\section*{Flow loss by bypass around a laminar heat sink}

An unducted heat sink and the open space beside it are two parallel paths for the same air. Let $V$ be the total volume flow, $V_s$ the part through the sink and $V_b$ the part through the bypass, all positive in the direction from the upstream chamber to the downstream chamber. The premises are:

\begin{itemize}
\item Both paths join the same two chambers, so they have the same pressure drop $\Delta p$.
\item The flow is steady, density and viscosity are constant, buoyancy is left out, and no air passes from one path to the other between the chambers.
\item The sink is laminar with $\Delta p=aV_s$, and the bypass has $\Delta p=bV_b^2$, where $a>0$ and $b>0$ do not depend on the flow.
\end{itemize}

\section*{The general statement}

With $V_s=V-V_b$, equal pressure drops require
\begin{equation}
bV_b^2+aV_b-aV=0 .
\label{eq:quad}
\end{equation}
For $V>0$ the product of the two roots is $-aV/b<0$, so one root is positive. It is
\begin{equation}
V_b=-\frac{a}{2b}+\sqrt{\frac{aV}{b}+\frac{a^2}{4b^2}} ,
\end{equation}
and subtraction from $V$ gives the sink flow
\begin{equation}
V_s=V+\frac{a}{2b}-\sqrt{\frac{aV}{b}+\frac{a^2}{4b^2}} .
\label{eq:main}
\end{equation}

The ratio $a/b$ is a volume flow. Define the scaled total flow $q=bV/a$ and the sink's share $\sigma=V_s/V$. The balance $a\sigma V=b(1-\sigma)^2V^2$ then becomes
\begin{equation}
q=\frac{\sigma}{(1-\sigma)^2},
\qquad
\sigma=\frac{4q}{\left(1+\sqrt{1+4q}\right)^2} .
\label{eq:share}
\end{equation}
Since $V_s=bV_b^2/a>0$ and $V_b>0$, the share lies between 0 and 1. The first form of (\ref{eq:share}) gives $\sigma=q(1-\sigma)^2<q$. Hence
\begin{equation}
0<\frac{V_s}{V}<\frac{bV}{a} ,
\end{equation}
and the share tends to zero as the total flow tends to zero. The second form gives $\sigma/q\to1$ in this limit, so the sink flow itself approaches $bV^2/a$.

The sensitivity to fan flow follows from the logarithm of the first form, $\ln q=\ln\sigma-2\ln(1-\sigma)$. Its differential gives $d\ln\sigma/d\ln q=(1-\sigma)/(1+\sigma)$. Because $V_s=\sigma V$,
\begin{equation}
\frac{d\ln V_s}{d\ln V}=1+\frac{1-\sigma}{1+\sigma}=\frac{2}{1+\sigma} .
\label{eq:slope}
\end{equation}
This exponent lies between 1 and 2. A cut in total flow therefore cuts the sink flow by a larger factor.

\section*{The smallest model: one gap and one opening}

Take one gap between two parallel fins and one opening beside it. The gap has width $w$, height $H$ and length $L$. Its flow is fully developed over the whole length, its velocity $u$ varies across the width alone, and wall friction is its sole pressure loss. With $y$ measured from the middle of the gap and $\mu$ the viscosity, the momentum balance and the no-slip condition are
\begin{equation}
\mu\frac{d^2u}{dy^2}=-\frac{\Delta p}{L},
\qquad u\!\left(\pm\frac{w}{2}\right)=0 .
\end{equation}
Two integrations give the profile, and a third gives the flow:
\begin{equation}
u=\frac{\Delta p}{2\mu L}\left(\frac{w^2}{4}-y^2\right),
\qquad
V_s=H\int_{-w/2}^{w/2}u\,dy=\frac{Hw^3}{12\mu L}\,\Delta p .
\end{equation}

The opening has area $A_b$ and mean speed $V_b/A_b$. Its loss is $K$ times the dynamic pressure formed with this speed and the density $\rho$, where $K$ is constant. The two coefficients are
\begin{equation}
a=\frac{12\mu L}{Hw^3},
\qquad
b=\frac{K\rho}{2A_b^2} .
\label{eq:coeff}
\end{equation}

This model can be solved for its pressure drop, without use of (\ref{eq:quad}). The two flows add up to
\begin{equation}
V=\frac{\Delta p}{a}+\sqrt{\frac{\Delta p}{b}} ,
\end{equation}
which is quadratic in $\sqrt{\Delta p}$. Its positive root, squared, is
\begin{equation}
\Delta p=\frac{a^2}{4b}\left(\sqrt{1+\frac{4bV}{a}}-1\right)^2 .
\label{eq:dp}
\end{equation}

\section*{Numbers for a desktop computer in quiet mode}

All dimensions and gas properties here are assumed parameters of a model system: $w$ = 2 mm, $H$ = 30 mm, $L$ = 60 mm, $A_b$ = 60 mm$^2$, $K$ = 1.5, $\mu$ = 1.8 × 10⁻⁵ kg/(m s) and $\rho$ = 1.2 kg/m$^3$. Equation (\ref{eq:coeff}) gives $a$ = 0.0540 Pa s/cm$^3$ and $b$ = 2.50 × 10⁻⁴ Pa s$^2$/cm$^6$, hence $a/b$ = 216 cm$^3$/s.

The normal fan setting is given as a total flow of 120 cm$^3$/s for the gap and its opening together, and the quiet setting as 40 cm$^3$/s. The pressure drop comes from (\ref{eq:dp}), and the flows follow as $V_s=\Delta p/a$ and $V_b=\sqrt{\Delta p/b}$. The row marked ``general'' comes from (\ref{eq:main}).

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Normal & Quiet \\
\hline
Scaled total flow $q=bV/a$ & 0.556 & 0.185 \\
Pressure drop $\Delta p$ (Pa) & 1.84 & 0.297 \\
Bypass flow $V_b$ (cm$^3$/s) & 85.9 & 34.5 \\
Sink flow $V_s$, model (cm$^3$/s) & 34.1 & 5.51 \\
Sink flow $V_s$, general (cm$^3$/s) & 34.1 & 5.51 \\
Sink share $V_s/V$ & 0.284 & 0.138 \\
\hline
\end{tabular}
\end{center}

\section*{Comparison with the general statement}

The two sink-flow rows agree because the formulas are identical. Dividing (\ref{eq:dp}) by $a$ and expanding the square gives
\begin{equation}
V_s=\frac{a}{4b}\left(2+\frac{4bV}{a}-2\sqrt{1+\frac{4bV}{a}}\right)
=V+\frac{a}{2b}-\frac{a}{2b}\sqrt{1+\frac{4bV}{a}} ,
\end{equation}
and taking the factor $a/(2b)$ under the root reproduces (\ref{eq:main}).

The single gap also stands for a sink with $N$ identical gaps. Let the bypass area grow to $NA_b$ at the same $K$, and let the total flow grow to $NV$. The gaps act in parallel, so $a$ becomes $a/N$, while (\ref{eq:coeff}) turns $b$ into $b/N^2$. The scaled flow is unchanged:
\begin{equation}
\frac{(b/N^2)(NV)}{a/N}=\frac{bV}{a} .
\end{equation}
By (\ref{eq:share}) the share is unchanged too, and the sink flow is $N$ times that of one gap.

Equal division between the paths gives a further check. Setting $\sigma=1/2$ in (\ref{eq:share}) yields $q=2$, or $V=2a/b$. In the model this is 432 cm$^3$/s per gap. Both fan settings lie below it, so in both of them the bypass carries more air than the sink.

\section*{What the quiet setting does to the sink}

The quiet setting divides the total flow by $r$ = 3. In the model it divides the sink flow by 6.20. Integrating (\ref{eq:slope}) between the two settings, with an exponent between 1 and 2, gives the general bounds
\begin{equation}
r<\frac{V_{s,\mathrm{normal}}}{V_{s,\mathrm{quiet}}}<r^2 ,
\end{equation}
and the model's factor lies between 3 and 9.

Now let the same steady heat flow $P$ enter the gap air at both settings, with equal inlet temperature and constant specific heat $c_p$. Neglecting heat conduction along the stream, the energy balance for the mixed outlet air is
\begin{equation}
P=\rho c_pV_s\,\Delta T ,
\end{equation}
where $\Delta T$ is the rise from inlet to outlet. At fixed $P$ the rise varies as $1/V_s$, so the quiet setting multiplies it by 6.20. An estimate that kept the normal share would give a factor of 3. The remaining factor, 2.07, is the ratio of the normal share to the quiet share and measures the flow lost to the bypass.

The estimate that keeps the normal share is the straight line in the figure, drawn with the sink flow from (\ref{eq:main}) against the total flow for one gap, with $a/b$ fixed at 216 cm$^3$/s. The two meet at the normal setting, and below it the model's sink flow drops under the line. At the quiet setting the line still gives 11.4 cm$^3$/s, while the model gives 5.51 cm$^3$/s.

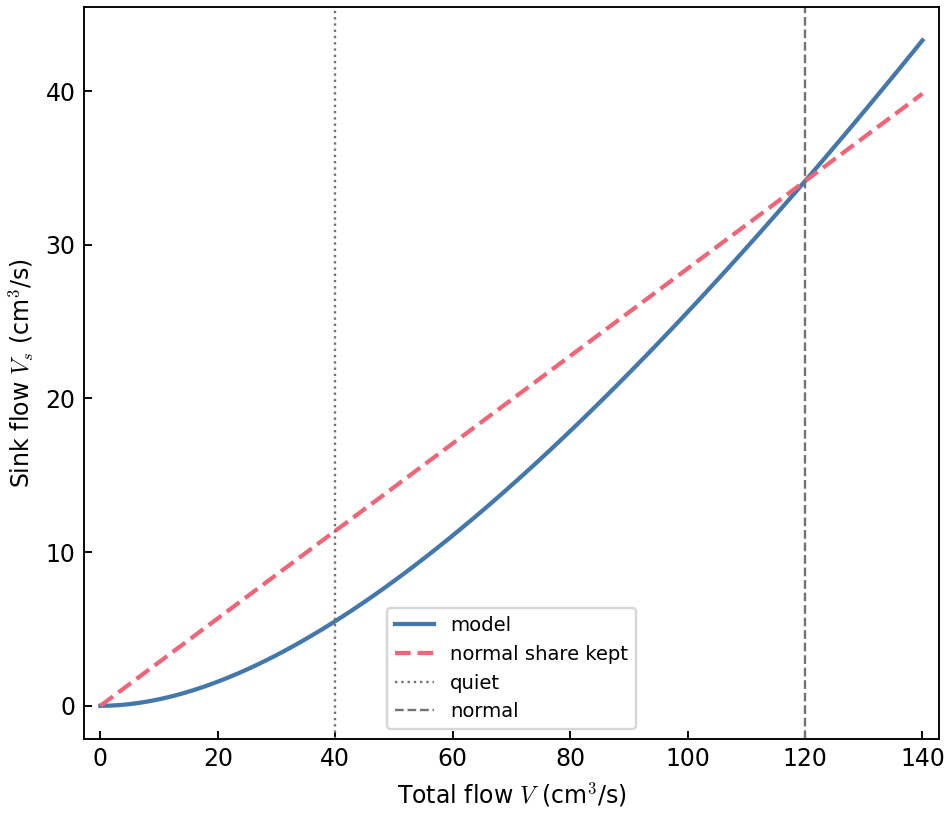

The coefficients show how geometry counters this loss. From (\ref{eq:coeff}),
\begin{equation}
\frac{a}{b}=\frac{24\mu LA_b^2}{K\rho Hw^3} .
\end{equation}
At fixed total flow, halving the bypass area at constant $K$ divides $a/b$ by 4 and multiplies $q$ by 4. In the quiet setting of the model this raises the sink's share from 0.138 to 0.331.